# Appendix. Nuclear-spin species and statistical weights of tetrahedral XY₄

## A.1 Premises and conventions

1. The four Y nuclei are identical, each with spin $I_Y$ and $n=2I_Y+1$ spin states. Protons have $n=2$ and deuterons $n=3$. The spin of X multiplies every weight by the same factor and is left out.
2. The total wave function is unchanged by an even permutation of the Y nuclei and is multiplied by $\varepsilon=(-1)^{2I_Y}$ by an odd one. A permutation acts on positions and spins together.
3. The Born–Oppenheimer separation holds. The electronic state is nondegenerate, and its wave function is unchanged by permutations of the Y nuclei. The nuclei stay near an equilibrium configuration in which the Y nuclei form a regular tetrahedron centred on X, and they do not tunnel through coplanar configurations.
4. The Hamiltonian is invariant under rotations and time reversal and contains no nuclear-spin operators.

Angular momenta are given in units of $\hbar$, and the rotational constant $B$ and line positions $\tilde\nu$ are wavenumbers. The angular momentum without nuclear spin has quantum number $J$ and space-fixed projection $M$. The *weight* $w$ of a rovibrational level is the number of states allowed by premise 2 for one value of $M$, so that the full degeneracy of the level is $(2J+1)w$.

## A.2 From permutations to the rotation group T

Number the Y nuclei from 1 to 4, with positions $\mathbf r_j$, and form

$$\Delta=(\mathbf r_2-\mathbf r_1)\cdot[(\mathbf r_3-\mathbf r_1)\times(\mathbf r_4-\mathbf r_1)].$$

This is the determinant of the $4\times4$ matrix with rows $(1,\mathbf r_j)$, so it keeps its sign under even permutations and changes sign under odd ones. By premise 3 it does not vanish. The accessible configurations therefore fall into two disconnected regions, $\Delta>0$ and $\Delta<0$, which the odd permutations exchange.

Let $\Psi_+$ be a function of positions and spins that vanishes outside the first region and is invariant under the even permutations. With the transposition $(12)$, define

$$\Psi=\frac{1}{\sqrt2}\left[\Psi_++\varepsilon\,(12)\Psi_+\right].\tag{A1}$$

For an even permutation $P$, the product $P'=(12)P(12)$ is also even, so $P(12)\Psi_+=(12)P'\Psi_+=(12)\Psi_+$ and $P\Psi=\Psi$. Since $\varepsilon^2=1$, we also have $(12)\Psi=\varepsilon\Psi$. Every odd permutation is $(12)$ times an even one, so $\Psi$ satisfies premise 2. Conversely, the restriction of an allowed function to the first region is invariant under the even permutations and determines the function in the second region. The allowed states thus correspond one to one to the invariant states in a single region. The sign $\varepsilon$ has dropped out, and the same counting applies to fermions and bosons.

Choose molecule-fixed axes in which the equilibrium bonds point along the unit vectors $\mathbf u_j$ proportional to $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. The eight rotations by $\pm2\pi/3$ about a bond fix one nucleus and permute the other three cyclically. The three rotations by $\pi$ about the coordinate axes exchange the nuclei in two pairs. With the identity these twelve rotations form the group T, and they realise all twelve even permutations. We write $g_P$ for the rotation with $g_P\mathbf u_j=\mathbf u_{P(j)}$.

With $\omega=e^{2\pi i/3}$, the irreducible characters of T are:

| Species | identity | $4C_3$ | $4C_3^2$ | $3C_2$ |
|---|---|---|---|---|
| $A$ | 1 | 1 | 1 | 1 |
| $E_+$ | 1 | $\omega$ | $\omega^2$ | 1 |
| $E_-$ | 1 | $\omega^2$ | $\omega$ | 1 |
| $F$ | 3 | 0 | 0 | −1 |

The symbol $E$ denotes the two-dimensional sum $E_++E_-$. The matrices $g_P$ themselves form the representation $F$, because a rotation by $\phi$ has trace $1+2\cos\phi$.

Each representation to be reduced below has a real character that takes the same value on both threefold classes. We write it as a triple $(\chi_1,\chi_3,\chi_2)$ for the identity, the threefold and the twofold rotations. The orthogonality of characters, with $\omega+\omega^2=-1$, gives the multiplicities

$$N_A=\frac{\chi_1+8\chi_3+3\chi_2}{12},\qquad N_E=\frac{\chi_1-4\chi_3+3\chi_2}{12},\qquad N_F=\frac{\chi_1-\chi_2}{4}.\tag{A2}$$

Here $N_E$ counts pairs $E_++E_-$, and the dimension is $N_A+2N_E+3N_F=\chi_1$.

## A.3 Reduction of the spin states

The $n^4$ products of single-nucleus spin states form a basis that the permutations rearrange. The character of a permutation is therefore the number of products it leaves unchanged. A product is unchanged when all nuclei within each cycle have the same spin projection, which leaves $n$ choices per cycle. The identity has four cycles. A threefold rotation has two, of lengths three and one, and a twofold rotation has two, both of length two. The spin character is $(n^4,n^2,n^2)$, and (A2) gives the spin multiplicities

$$s_A=\frac{n^4+11n^2}{12},\qquad s_E=\frac{n^4-n^2}{12},\qquad s_F=\frac{n^4-n^2}{4}.\tag{A3}$$

The 16 states of four protons and the 81 states of four deuterons thus reduce as

$$\Gamma_{\rm spin}^{\rm H}=5A+E+3F,\qquad \Gamma_{\rm spin}^{\rm D}=15A+6E+18F.\tag{A4}$$

Permutations commute with the total nuclear spin $\mathbf I$, so the multiplets of a given $I$ carry a representation of T that is the same for each projection $M_I$. The subspace with projection $M_I\ge0$ contains one state from every multiplet with $I\ge M_I$. The character belonging to spin $I$ is therefore the character of the subspace $M_I=I$ minus that of the subspace $M_I=I+1$.

For protons the single state with $M_I=2$ has character $(1,1,1)$. The four states with $M_I=1$ have one reversed spin. A threefold rotation preserves the state in which this spin lies on its axis, and a twofold rotation preserves none, which gives $(4,1,0)$. The six states with $M_I=0$ have two reversed spins. A threefold rotation preserves none of them, and a twofold rotation preserves the two in which the reversed spins form one of its exchanged pairs, which gives $(6,0,2)$. The differences are

$$I=2:\ (1,1,1)=A,\qquad I=1:\ (3,0,-1)=F,\qquad I=0:\ (2,-1,2)=E.\tag{A5}$$

For protons the species $A$, $E$ and $F$ therefore have $I=2$, $0$ and $1$, and their multiplicities in (A4) are the values of $2I+1$.

For deuterons let $f(z)=z^{-1}+1+z$. A cycle of length $k$ whose nuclei share one projection contributes $k$ times that projection to $M_I$. The characters at fixed $M_I$ are thus the coefficients of $z^{M_I}$ in $f(z)^4$, $f(z^3)f(z)$ and $f(z^2)^2$. For $M_I=4,3,2,1,0$ they are $(1,1,1)$, $(4,1,0)$, $(10,1,2)$, $(16,1,0)$ and $(19,1,3)$. Taking differences and applying (A2) gives $A$ for $I=4$, $F$ for $I=3$, $A+E+F$ for $I=2$, $2F$ for $I=1$ and $A+E$ for $I=0$. Each deuteron species thus contains several values of $I$.

## A.4 Weights of the rovibrational levels

By premise 4 the eigenstates can be built from products of rovibrational and spin functions, and by Section A.2 the allowed combinations are those invariant under T. The number of invariants in the product of two irreducible representations $\Gamma$ and $\Gamma'$ is

$$\frac1{12}\sum_{g\in T}\chi_\Gamma(g)\chi_{\Gamma'}(g)=\delta_{\Gamma',\Gamma^*},\tag{A6}$$

by character orthogonality, where $\Gamma^*$ is the complex conjugate representation. The characters of $A$ and $F$ are real, while $E_+$ and $E_-$ are conjugate to each other.

A rovibrational level of species $A$ therefore gives one allowed state with each of the $s_A$ spin functions of species $A$. A level of species $F$ gives one allowed state with each of the $s_F$ spin triples of species $F$: of the nine products of two triples, one combination is invariant.

Time reversal acts on rovibrational functions as complex conjugation. It commutes with the Hamiltonian and turns an $E_+$ function into an $E_-$ function, so the two have the same energy, and an $E$ level means such a pair. Its $E_+$ member combines with the $s_E$ spin functions of species $E_-$, and its $E_-$ member with the $s_E$ spin functions of species $E_+$. Hence

$$w_A=s_A,\qquad w_E=2s_E,\qquad w_F=s_F,\tag{A7}$$

and with (A4),

$$w_A:w_E:w_F=5:2:3\ \ \text{(protons)},\qquad 15:12:18\ \ \text{(deuterons)}.\tag{A8}$$

These weights rest on premises 1 to 4 and hold for every vibrational state that satisfies them. Each of the labels $A$, $E$ and $F$ now specifies both the rovibrational species and the spin species of an allowed state.

## A.5 Rotational levels of the vibrational ground state

We add the premise that the vibrational ground state is invariant under T and rotates rigidly. Its inertia tensor commutes with the irreducible matrices $g_P$, so by Schur's lemma it is a multiple of the unit tensor. The molecule is a spherical top with energies $hcBJ(J+1)$.

Let $\lambda$ be the rotation matrix that takes molecule-fixed to space-fixed components, so that bond $j$ points along $\lambda\mathbf u_j$. Replacing $j$ by $P(j)$ replaces $\lambda$ by $\lambda g_P$. The rotational eigenfunctions are the conjugated Wigner functions $D^J_{MK}(\lambda)^*$, and $D^J(\lambda g_P)=D^J(\lambda)D^J(g_P)$. A permutation thus leaves $J$ and $M$ unchanged and mixes the $2J+1$ values of $K$. For a rotation by $\phi$ the character is

$$\chi^J(\phi)=\sum_{K=-J}^{J}e^{iK\phi}=\frac{\sin[(2J+1)\phi/2]}{\sin(\phi/2)}.\tag{A9}$$

At $\phi=\pi$ it equals $(-1)^J$. At $\phi=2\pi/3$ it equals $t_J=1,0,-1$ for $J\equiv0,1,2\pmod 3$. By (A2) the numbers of levels of each species at given $J$ are

$$m_A=\frac{2J+1+8t_J+3(-1)^J}{12},\quad m_E=\frac{2J+1-4t_J+3(-1)^J}{12},\quad m_F=\frac{2J+1-(-1)^J}{4}.\tag{A10}$$

With (A3) and (A7), their summed weight is

$$W_J=\sum_\Gamma m_\Gamma w_\Gamma=\frac{n^4(2J+1)+n^2\left[8t_J+3(-1)^J\right]}{12},\tag{A11}$$

where $\Gamma$ runs over $A$, $E$ and $F$ from here on.

| $J$ | Levels | $W_J$, protons | $W_J$, deuterons |
|---|---|---|---|
| 0 | $A$ | 5 | 15 |
| 1 | $F$ | 3 | 18 |
| 2 | $E+F$ | 5 | 30 |
| 3 | $A+2F$ | 11 | 51 |
| 4 | $A+E+2F$ | 13 | 63 |
| 5 | $E+3F$ | 11 | 66 |
| 6 | $2A+E+3F$ | 21 | 96 |

The lowest levels of the species $A$, $E$ and $F$ have $J=0$, $2$ and $1$, with energies $0$, $6hcB$ and $2hcB$.

## A.6 Populations and the high-temperature limit

Take all molecules to be in the vibrational ground state, and put $x=hcB/k_BT$ at temperature $T$. The partition function of one species is

$$Z_\Gamma=w_\Gamma\sum_{J=0}^\infty(2J+1)\,m_\Gamma(J)\,e^{-xJ(J+1)}.\tag{A12}$$

In full thermal equilibrium the fraction of molecules of species $\Gamma$ is $y_\Gamma=Z_\Gamma/Z$, with $Z=Z_A+Z_E+Z_F$.

To find the limit $x\to0$, write (A10) as $m_\Gamma=d_\Gamma(2J+1)/12+\delta_\Gamma(J)$, with $d_A=d_E=1$ and $d_F=3$. The remainders are bounded in magnitude by $11/12$, $7/12$ and $1/4$ respectively. With $G_k=\sum_J(2J+1)^ke^{-xJ(J+1)}$ it follows that

$$\left|Z_\Gamma-\frac{w_\Gamma d_\Gamma}{12}\,G_2\right|\le w_\Gamma G_1.\tag{A13}$$

The substitution $v=\sqrt x\,(J+\tfrac12)$ gives $xJ(J+1)=v^2-x/4$ and turns both sums into Riemann sums of step $\sqrt x$. As $x\to0$,

$$xG_1\to\int_0^\infty2v\,e^{-v^2}dv=1,\qquad x^{3/2}G_2\to\int_0^\infty4v^2e^{-v^2}dv=\sqrt\pi.$$

The ratio $G_1/G_2$ therefore vanishes as $\sqrt{x/\pi}$, and the term in $G_2$ dominates $Z_\Gamma$. Since $\sum_\Gamma w_\Gamma d_\Gamma=s_A+2s_E+3s_F=n^4$,

$$Z\sim\frac{n^4}{12}\sqrt\pi\,x^{-3/2},\qquad y_\Gamma\to\frac{w_\Gamma d_\Gamma}{n^4}.\tag{A14}$$

Each limiting fraction is the share of the spin space occupied by that species:

$$(y_A,y_E,y_F)\to\left(\tfrac5{16},\tfrac2{16},\tfrac9{16}\right)\ \text{(protons)},\qquad\left(\tfrac{15}{81},\tfrac{12}{81},\tfrac{54}{81}\right)\ \text{(deuterons)}.\tag{A15}$$

These ratios differ from the weights (A8) because, at large $J$, levels of species $F$ are three times as numerous as those of either other species.

The projectors onto the three spin species act on the spins and commute with every spin-free operator, including the Hamiltonian and the electric dipole moment. Spin-free interactions therefore conserve the fractions $y_\Gamma$. We call a gas *frozen* when its fractions are held at prescribed values while each species has a Boltzmann distribution over its own levels. In both the frozen and the equilibrium gas, the probability of a single state is

$$\rho_\Gamma(J)=\frac{y_\Gamma}{Z_\Gamma}\,e^{-xJ(J+1)}.\tag{A16}$$

## A.7 Line intensities of the ν₃ band

The four bond-length changes $\delta r_j$ are permuted with character $(4,1,0)$, which reduces to $A+F$. The $F$ part is the vector $\mathbf q\propto\sum_j\delta r_j\,\mathbf u_j$. We model the $\nu_3$ mode as an isotropic harmonic oscillator in $\mathbf q$ and take the dipole moment to be linear in $\mathbf q$. A constant term is absent because no nonzero vector is invariant under T. The matrix relating the dipole to $\mathbf q$ commutes with every $g_P$ and is a multiple $\mu'$ of the unit matrix by Schur's lemma. The space-fixed dipole is thus

$$\boldsymbol\mu=\mu'\mathbf Q,\qquad\mathbf Q=\lambda\mathbf q.$$

Relabelling the nuclei sends $\lambda$ to $\lambda g_P$ and $\mathbf q$ to $g_P^{-1}\mathbf q$, so it leaves $\mathbf Q$ unchanged. In the variables $(\lambda,\mathbf Q)$ the permutations act on $\lambda$ and the dipole acts on $\mathbf Q$. A rotation in space turns both, so $\mathbf J=\mathbf R+\mathbf l$, where $\mathbf R$ acts on $\lambda$ and $\mathbf l$ on $\mathbf Q$.

The vibrational ground state $|0\rangle$ has $l=0$, and hence $R=J$. The three one-quantum states $|1\sigma\rangle$, with $\sigma=0,\pm1$, have $l=1$. The spherical components of the dipole satisfy $\mu_\sigma|0\rangle=\mu_{01}|1\sigma\rangle$, which defines the transition moment $\mu_{01}$. Let $\kappa$ label the combinations of $K$ adapted to T. The upper states of angular momentum $J'$ are

$$|R\kappa;J'M'\rangle=\sum_{M,\sigma}\langle RM,1\sigma|J'M'\rangle\,|R\kappa M\rangle\,|1\sigma\rangle,\tag{A17}$$

with Clebsch–Gordan coefficients, and their species is that of $\kappa$.

For the upper state we take the Hamiltonian

$$H'/hc=\tilde\nu_0+B\mathbf J^2-2B\zeta\,(\mathbf J\cdot\mathbf l-1),$$

with the same $B$ as in the ground state and a Coriolis constant $\zeta$. The constant in the bracket fixes the meaning of the band origin $\tilde\nu_0$. Squaring $\mathbf R=\mathbf J-\mathbf l$ gives $2\,\mathbf J\cdot\mathbf l=J'(J'+1)+2-R(R+1)$, so the states (A17) are eigenstates, with

$$E'/hc=\tilde\nu_0+BJ'(J'+1)-B\zeta\left[J'(J'+1)-R(R+1)\right].\tag{A18}$$

Their dipole matrix elements with the ground state follow from (A17):

$$\langle R\kappa';J'M'|\mu_\sigma|J\kappa M\rangle=\mu_{01}\,\delta_{RJ}\,\delta_{\kappa'\kappa}\,\langle JM,1\sigma|J'M'\rangle.\tag{A19}$$

A transition thus has $R=J$ and preserves $\kappa$ and the spin state. Subtracting the lower term value $BJ(J+1)$ from (A18) gives

$$\tilde\nu=\tilde\nu_0+B(1-\zeta)\left[J'(J'+1)-J(J+1)\right].\tag{A20}$$

The branch $J'=J+1$, whose members are denoted R($J$), lies at $\tilde\nu_J=\tilde\nu_0+2B(1-\zeta)(J+1)$.

For each $M'$ the squared Clebsch–Gordan coefficients sum to one over $M$ and $\sigma$. The square of (A19), summed over $M$, $\sigma$ and $M'$, is therefore $\mu_{01}^2(2J'+1)$. Each of the $w_\Gamma$ allowed combinations of $\kappa$ and spin goes over into the same combination in the upper state, so a line starting from one level has strength $w_\Gamma\mu_{01}^2(2J'+1)$.

For an isotropic gas in weak light, with the upper state empty, Fermi's golden rule makes the integrated absorption cross-section per molecule proportional to the product of wavenumber, lower-state probability and strength:

$$S_\Gamma(J\to J')=C\,\tilde\nu\,(2J'+1)\,w_\Gamma\,\rho_\Gamma(J).\tag{A21}$$

The constant $C$ is common to all lines of the band. In equilibrium $y_\Gamma/Z_\Gamma=1/Z$ for every species, so single $A$, $E$ and $F$ lines with the same $J$ and $J'$ have intensities in the ratio of the weights (A8).

By (A20) these lines coincide in the model. Their summed intensity in the R branch, relative to R(0), is

$$\frac{S(J)}{S(0)}=\frac{\tilde\nu_J}{\tilde\nu_{J=0}}\,\frac{2J+3}{3}\,e^{-xJ(J+1)}\,\frac{\sum_\Gamma m_\Gamma(J)\,w_\Gamma\,y_\Gamma/Z_\Gamma}{w_A\,y_A/Z_A}.\tag{A22}$$

In equilibrium the last factor reduces to $W_J/w_A$.

In a frozen gas with $x\to\infty$, each species collects in its lowest level, and $w_\Gamma\rho_\Gamma$ tends to $y_\Gamma/(2J+1)$ there. For protons with the fractions (A15), the values of $S/\tilde\nu$ for R(0), R(1) and R(2) then approach the ratio

$$3\cdot\tfrac5{16}\ :\ \tfrac53\cdot\tfrac9{16}\ :\ \tfrac75\cdot\tfrac2{16}=1:1:\tfrac{14}{75}.$$

In the equilibrium gas, (A22) instead tends to zero in this limit for every $J>0$.

## A.8 Numerical illustration: the R branch of a model CH₄

Consider a model of CH₄ with four protons and the assumed parameters $B$ = 5 cm⁻¹, $\tilde\nu_0$ = 3000 cm⁻¹ and $\zeta$ = 0.05. The results that follow belong to this model. Its R-branch spacing is 9.5 cm⁻¹.

We compare equilibrium at 300 K, where $x$ = 0.0240, equilibrium at 20 K, where $x$ = 0.360, and a gas at 20 K frozen at the high-temperature fractions (A15). The sums (A12), carried to $J=60$, give the equilibrium values:

| Temperature (K) | $Z$ | $y_A$ | $y_E$ | $y_F$ |
|---|---|---|---|---|
| 300 | 640.3 | 0.3125 | 0.1250 | 0.5625 |
| 20 | 13.39 | 0.4108 | 0.0873 | 0.5018 |

At 300 K the fractions equal $5/16$, $2/16$ and $9/16$ to the digits shown. Equation (A22) gives the intensities relative to R(0):

| Line | $\tilde\nu_J$ (cm⁻¹) | $W_J$ | 300 K, equilibrium | 20 K, equilibrium | 20 K, frozen |
|---|---|---|---|---|---|
| R(0) | 3009.5 | 5 | 1 | 1 | 1 |
| R(1) | 3019.0 | 3 | 0.956 | 0.489 | 0.720 |
| R(2) | 3028.5 | 5 | 2.03 | 0.271 | 0.444 |
| R(3) | 3038.0 | 11 | 5.00 | 0.0889 | 0.112 |
| R(4) | 3047.5 | 13 | 5.98 | 0.00725 | 0.00982 |
| R(5) | 3057.0 | 11 | 4.72 | 1.99 × 10⁻⁴ | 3.09 × 10⁻⁴ |
| R(6) | 3066.5 | 21 | 7.82 | 5.88 × 10⁻⁶ | 7.57 × 10⁻⁶ |

At 300 K both R(1) and R(5) are weaker than their two neighbours, following the dips of $W_J$ at $J=1$ and $J=5$, where no $A$ level occurs. At 20 K the frozen gas holds more $F$ molecules and fewer $A$ molecules than the equilibrium gas. Since R(1) is a pure $F$ line and R(0) a pure $A$ line, their intensity ratio at a given temperature is proportional to $y_F/y_A$. This abundance ratio is 1.22 in equilibrium at 20 K and $9/5$ in the frozen gas, so freezing raises the ratio of R(1) to R(0) by a factor of 1.47.

The equilibrium and frozen gases are compared over a range of temperatures in the figure, which shows each equilibrium fraction $y_\Gamma$ divided by its frozen value (A15), for four protons and $B$ = 5 cm⁻¹. The two gases have practically the same composition near 300 K, but at 20 K the quotients are 1.31 for $A$, 0.70 for $E$ and 0.89 for $F$. On further cooling the equilibrium gas collects in the $A$ level with $J=0$, so the $A$ curve approaches $16/5$ while the other two fall to zero.

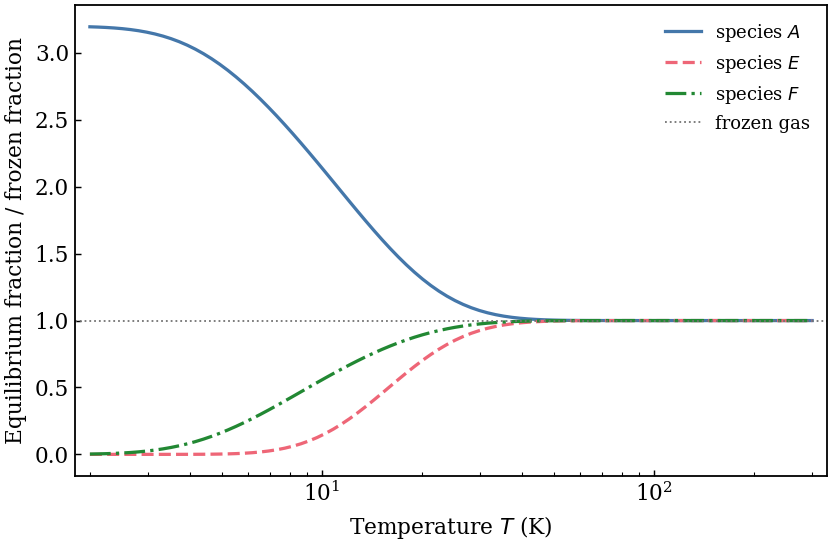

